# How much gain can leveller dosing take when the laboratory answers three hours late?

I control the leveller concentration $C$ in a copper plating bath by proportional dosing. Samples leave the bath continuously, but each one waits three hours in the laboratory queue, and the dose then needs some time to mix. My model for the error $\varepsilon=C-C_\text{set}$ is

$$\frac{dC}{dt}=-K\,\varepsilon(t-\tau),$$

where $\tau$ is the total delay. I was told that the loop is stable only for $K\tau<\pi/2$, and free of oscillation only for $K\tau\le 1/\mathrm e$, with $\mathrm e$ Euler's number. Where do these two numbers come from? I would trust them more if two unrelated arguments gave them both.

---

## Answer

Both limits follow from the delay equation. One route looks at its exponential modes, the other follows the error in time.

### The model and the two claims

Let the bath have constant volume and consume leveller at a constant rate $r_0$, in concentration per time. The pump supplies $r_0-K\varepsilon(t-\tau)$. Consumption cancels $r_0$, which leaves your equation. Queue and mixing together act as one fixed dead time $\tau$. A pump cannot remove leveller, so the equation holds as long as $K\varepsilon(t-\tau)\le r_0$.

Measure time in delays and the error in units of some reference error $\varepsilon_0>0$:

$$\theta=t/\tau,\qquad x(\theta)=\varepsilon/\varepsilon_0,\qquad k=K\tau>0,\qquad x'(\theta)=-k\,x(\theta-1).\tag{1}$$

The initial data are a bounded, piecewise continuous history on $-1\le\theta<0$ and the value $x(0)$. The value may differ from the end of the history, because a sudden dose or dilution can shift the concentration.

- **Stable** means that $x\to0$ for all such initial data.
- **Free of oscillation** refers to a constant offset: $x=1$ for $\theta\le0$, with control switched on at $\theta=0$. The error must then fall to zero without changing sign.

The claims are: stable if and only if $k<\pi/2$; free of oscillation if and only if $k\le1/\mathrm e$.

One remark serves both routes. Suppose a solution is nonnegative from some time on. One delay later (1) gives $x'\le0$, so $x$ no longer rises. If it then touched zero, it would stay zero, and (1) read backwards, $x(\theta-1)=-x'(\theta)/k$, would make the whole history zero. So a nonzero solution that stops changing sign is, in the end, strictly positive or strictly negative. By linearity it is enough to treat the positive case.

### Route 1: exponential modes

**Stability.** Insert $x=\mathrm e^{z\theta}$ into (1):

$$z=-k\,\mathrm e^{-z}\quad\Longleftrightarrow\quad z\,\mathrm e^{z}=-k.\tag{2}$$

For a linear equation with constant coefficients and one fixed delay in the undifferentiated term, a standard theorem says that all solutions decay if and only if every root $z$ has a negative real part.

Write $z=a+ib$ and let $k<\pi/2$. Suppose a root had $a\ge0$. The modulus of (2) gives $|z|=k\mathrm e^{-a}\le k<\pi/2$, hence $|b|<\pi/2$ and $\cos b>0$. The real part of (2) then reads

$$a=-k\,\mathrm e^{-a}\cos b<0,$$

a contradiction. So every root has $a<0$, and the loop is stable.

Now let $k\ge\pi/2$. The real and imaginary parts of (2) are $a=-k\mathrm e^{-a}\cos b$ and $b=k\mathrm e^{-a}\sin b$. Where $\sin b\neq0$, dividing them gives

$$a=-b\cot b,\qquad k=\frac{b}{\sin b}\,\mathrm e^{-b\cot b}.\tag{3}$$

At $b=\pi/2$ this is $a=0$, $k=\pi/2$: an undamped mode. As $b$ runs from $\pi/2$ to $\pi$, $k$ varies continuously from $\pi/2$ to infinity, while $a=-b\cot b$ is positive. Every $k>\pi/2$ therefore has a growing mode. The stability limit is $k=\pi/2$.

**No oscillation for $k\le1/\mathrm e$.** For real $z$, the function $-z\mathrm e^{z}$ has derivative $-(1+z)\mathrm e^z$. It is largest at $z=-1$, where it equals $1/\mathrm e$. It vanishes at $z=0$, so (2) has a real root $z=-r$ with $0<r\le1$ exactly when $k\le1/\mathrm e$. This root obeys $r=k\mathrm e^{r}$.

Take out this mode by setting $x(\theta)=\mathrm e^{-r\theta}w(\theta)$. Equation (1) becomes

$$w'(\theta)=r\,w(\theta)-k\mathrm e^{r}w(\theta-1)=r\,[\,w(\theta)-w(\theta-1)\,].$$

For the constant offset, $w=\mathrm e^{r\theta}$ on the history, which increases. Just after $\theta=0$, $w'=r(1-\mathrm e^{-r})>0$. If $w'$ vanished for the first time at some $\theta_*$, then $w(\theta_*)=w(\theta_*-1)$, although $w$ had increased strictly throughout that interval. This is impossible, so $w$ keeps increasing from $w(0)=1$, and

$$x(\theta)\ge\mathrm e^{-r\theta}>0 .$$

Then $x'=-k\,x(\theta-1)<0$ as well: the error falls monotonically. It tends to zero because $1/\mathrm e<\pi/2$.

**Oscillation for $k>1/\mathrm e$.** Now (2) has no real root. Suppose a solution were positive from some time on. Shift the origin so that $x>0$ for all $\theta\ge-1$. The Laplace transform $X(s)=\int_0^\infty x\,\mathrm e^{-s\theta}d\theta$ converges for $s>0$, since $x$ decreases. Transforming (1) gives

$$X(s)=\frac{N(s)}{s+k\mathrm e^{-s}},\qquad N(s)=x(0)-k\int_{-1}^{0}x(u)\,\mathrm e^{-s(u+1)}du .$$

For real $s$ the denominator equals $\mathrm e^{-s}(s\mathrm e^{s}+k)$, which is positive because $s\mathrm e^s\ge-1/\mathrm e>-k$. So $N(s)/(s+k\mathrm e^{-s})$ is analytic at every real $s$. Landau's theorem states that the transform of a nonnegative function has a singularity at the real end of its half-plane of convergence, if that end is finite. Here there is no such singularity. The integral $X(s)$ therefore converges for every real $s$, and it is positive because $x$ is.

But as $s\to-\infty$, the integral in $N$ grows without bound and $N\to-\infty$, while the denominator stays positive. This makes $X$ negative, a contradiction. Every nonzero solution keeps changing sign, including the one that starts from a constant offset.

**Why the initial condition matters.** In (3), let $b$ run from $2\pi$ to $3\pi$. Then $k$ runs continuously from zero to infinity, so a complex mode exists for every $k>0$. A history shaped exactly like the real part of that mode oscillates even when $k\le1/\mathrm e$. The limit $1/\mathrm e$ therefore describes the response to a constant offset, not the response to every conceivable history.

### Route 2: following the error in time

**A quantity that cannot increase.** For $\theta\ge1$ define

$$L(\theta)=2k\,x(\theta)\,x(\theta-1)+\int_{\theta-1}^{\theta}\left[x'(s)^2-k^2x(s)^2\right]ds .\tag{4}$$

By (1), the product term has the derivative

$$-2k^2x(\theta-1)^2+2k\,x(\theta)\,x'(\theta-1).$$

The integral has the derivative

$$x'(\theta)^2-k^2x(\theta)^2-x'(\theta-1)^2+k^2x(\theta-1)^2,$$

in which $x'(\theta)^2=k^2x(\theta-1)^2$. In the sum the terms with $x(\theta-1)^2$ cancel. The rest is a perfect square, in which $x'(\theta-1)=-k\,x(\theta-2)$:

$$L'(\theta)=-\left[x'(\theta-1)-k\,x(\theta)\right]^2=-k^2\left[x(\theta)+x(\theta-2)\right]^2\le0 .\tag{5}$$

This holds except at isolated times where the history jumps, and $L$ is continuous there.

**$L$ bounds the error when $k<\pi/2$.** Let $p=x(\theta-1)$ and $q=x(\theta)$, and map the last delay interval onto $0\le s\le1$. Split $x=u+v$, where $u''=-k^2u$, $u(0)=p$, $u(1)=q$, so that $v$ vanishes at both ends:

$$u(s)=\frac{p\sin k(1-s)+q\sin ks}{\sin k}.$$

Integration by parts removes the cross terms between $u$ and $v$. Wirtinger's inequality, $\int v'^2\ge\pi^2\int v^2$ for functions that vanish at both ends, makes the contribution of $v$ nonnegative, since $k<\pi$. Hence

$$\int_0^1(x'^2-k^2x^2)\,ds\ \ge\ \big[u\,u'\big]_0^1=\frac{k}{\sin k}\left[(p^2+q^2)\cos k-2pq\right].$$

Adding $2kpq$ and using $2pq\le p^2+q^2$ gives

$$L\ \ge\ \frac{k}{\sin k}\left[(p^2+q^2)\cos k-2pq(1-\sin k)\right]\ \ge\ \frac{k(\sin k+\cos k-1)}{\sin k}\,(p^2+q^2).$$

For $0<k<\pi/2$ the prefactor is positive, because $(\sin k+\cos k)^2=1+\sin2k>1$. As $L$ does not increase, $x$ stays bounded.

**The error dies out.** Let $g(\theta)=x(\theta)+x(\theta-2)$. By (5), $k^2\int g^2d\theta$ equals the total drop of $L$, which is finite because $L\ge0$. Since $x$ is bounded, so is $x'$, and $g$ has a bounded slope at late times. A function with bounded slope and finite $\int g^2$ tends to zero, so $g\to0$.

Differentiate (1) once more:

$$x''(\theta)=k^2x(\theta-2)=-k^2x(\theta)+k^2g(\theta).$$

At late times $x$ is thus a harmonic oscillation of angular frequency $k$ with a vanishing drive. Over two delays the vector $P=(x,\;x'/k)$ turns by the angle $2k$, up to a vanishing error:

$$P(\theta+2)-R\,P(\theta)\to0,\qquad R=\begin{pmatrix}\cos2k&\sin2k\\-\sin2k&\cos2k\end{pmatrix}.$$

On the other hand, $g\to0$ says $x(\theta+2)+x(\theta)\to0$, and by (1) the same holds for $x'$. So $P(\theta+2)+P(\theta)\to0$. Subtracting the two statements gives $(R+1)P\to0$. The determinant of $R+1$ is

$$(1+\cos2k)^2+\sin^22k=4\cos^2k,$$

which is nonzero for $k<\pi/2$. Hence $P\to0$, and the loop is stable.

**It does not die out when $k\ge\pi/2$.** At $k=\pi/2$, direct substitution shows that $x=\cos(\pi\theta/2)$ solves (1) and never decays. For $k>\pi/2$ it is enough to find initial data with $L(1)<0$. Then $L(\theta)\le L(1)<0$ at all later times, whereas $x\to0$ would entail $x'\to0$ and $L\to0$.

Any smooth course of $x$ on $0\le\theta\le1$ can be produced: choose $x(0)$ and the history $x(\theta-1)=-x'(\theta)/k$. Two choices cover all cases.

- For $\pi/2<k<\pi$, take $x=\cos k(\theta-\tfrac12)$. Then $L(1)=2k\cos\tfrac k2\left(\cos\tfrac k2-\sin\tfrac k2\right)<0$.
- For $k>2$, take $x=1$, which is a sudden dose into a bath that was on target. Then $L(1)=2k-k^2<0$.

The stability limit is again $k=\pi/2$.

**The oscillation limit from a ratio.** While $x$ is positive, let $\rho(\theta)=x(\theta-1)/x(\theta)$. Equation (1) says $-(\ln x)'=k\rho$. Integrated over one delay, this is

$$\ln\rho(\theta)=k\int_{\theta-1}^{\theta}\rho(s)\,ds .\tag{6}$$

*Let $k\le1/\mathrm e$ and start from the constant offset.* Then $\rho(0)=1$. During the first delay the lower limit in (6) is replaced by 0, because $x=1$ before that. If $x$ ever reached zero, $\rho$ would diverge, so it would first have to pass the value $\mathrm e$ at some $\theta_*$. Before $\theta_*$ we have $\rho<\mathrm e$, and the integration interval is at most one delay long. So

$$1=\ln\rho(\theta_*)<k\,\mathrm e\le1,$$

a contradiction. Hence $x$ stays positive, and by (1) it decreases. As $k<\pi/2$, it tends to zero.

*Let $k>1/\mathrm e$ and suppose $x$ is positive from some time on.* It then decreases, so $\rho\ge1$. If $\rho\ge m$ during one delay, (6) gives at its end, and likewise at later times,

$$\rho\ge\mathrm e^{km}\ge\mathrm e\,k\,m,$$

where $\mathrm e^{y}\ge\mathrm e\,y$ was used. Each further delay multiplies the lower bound by $\mathrm e k>1$, so $\rho$ grows beyond any bound. But $\rho$ is bounded, because $x$ is positive and decreasing:

$$x(\theta)>x(\theta)-x(\theta+\tfrac12)=k\int_{\theta}^{\theta+1/2}x(s-1)\,ds\ \ge\ \tfrac k2\,x(\theta-\tfrac12).$$

Applied twice, this gives $\rho<4/k^2$. The contradiction shows that $x$ keeps changing sign. The oscillation limit is again $k=1/\mathrm e$.

### Your three-hour queue

Take an assumed mixing delay of 0.5 h. The total delay is $\tau=$ 3.5 h, and the limits on the gain are

| Requirement | Condition | Largest $K$ (h⁻¹) |
|---|---|---|
| stable | $K<\pi/(2\tau)$ | 0.449 (not included) |
| no oscillation after a constant offset | $K\le1/(\mathrm e\tau)$ | 0.105 (included) |

At the stability limit the undamped error $\cos(\pi\theta/2)$ has the period $4\tau$, here 14 h. The two limits differ by the factor $\pi\mathrm e/2=$ 4.27, whatever the delay.

Now try an assumed gain of 0.3 h⁻¹, which gives $k=$ 1.05. This lies between the two limits: the loop is stable, but it oscillates. The first undershoot follows by integrating (1) one delay at a time from $x=1$:

$$x=1-k\theta\quad(0\le\theta\le1),\qquad x=1-k\theta+\tfrac12k^2(\theta-1)^2\quad(1\le\theta\le2).$$

For $k\ge1$ the error crosses zero at $\theta=1/k$. The dosing learns of this one delay later, so the minimum lies at $\theta=1+1/k$, where

$$x_\text{min}=\tfrac12-k .$$

With an assumed initial excess of 1 g/m³, the error reaches −0.550 g/m³ after 6.83 h. For an assumed leveller consumption of 0.5 g/m³ per hour, the pump rate stays positive up to that point, as the model requires.

If the queue vanished and the mixing delay alone remained, the same gain would give $K\tau=$ 0.150. This is below $1/\mathrm e$, and the same offset would decay without any undershoot.

Continuing the integration of (1) one delay at a time gives the longer response to a constant offset, plotted here for three gains at the full delay $\tau=$ 3.5 h, with an offset small enough that the pump rate stays positive over the time shown. With the gain below both limits the error falls without changing sign, between them it swings about the target and dies out, and above both the swings grow.

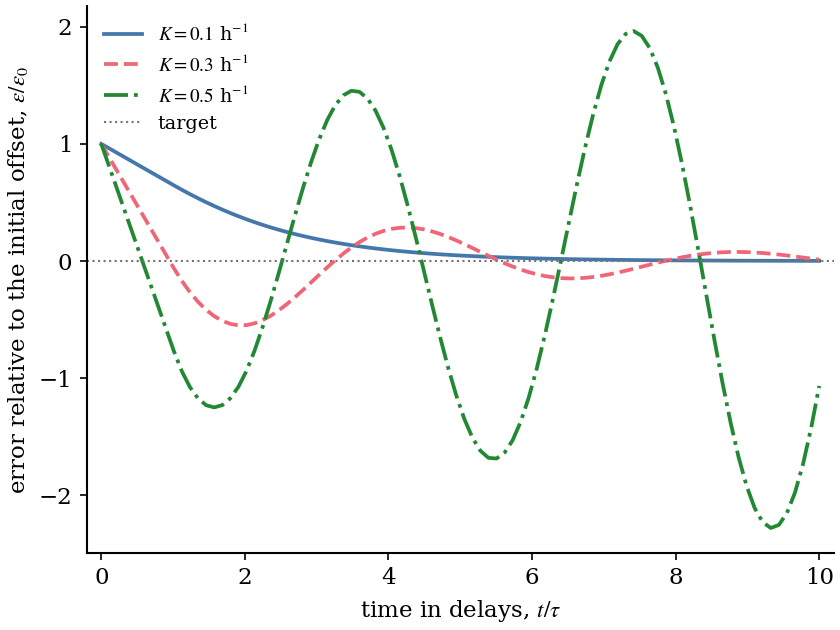

### What each route assumes

**Both routes** assume the bath model: constant volume, constant consumption, a continuous stream of results, a fixed total delay, a fixed gain, and a pump that never has to deliver a negative dose.

**Route 1** also relies on two theorems: that the roots of (2) decide the decay of all solutions, and Landau's theorem on transforms of nonnegative functions. It needs constant coefficients, since otherwise $\mathrm e^{z\theta}$ does not reduce (1) to (2).

**Route 2** needs neither theorem. It relies on Wirtinger's inequality for the stability limit, and on $\mathrm e^{y}\ge\mathrm e\,y$ for the oscillation limit. It uses the fixed gain and delay in deriving (5).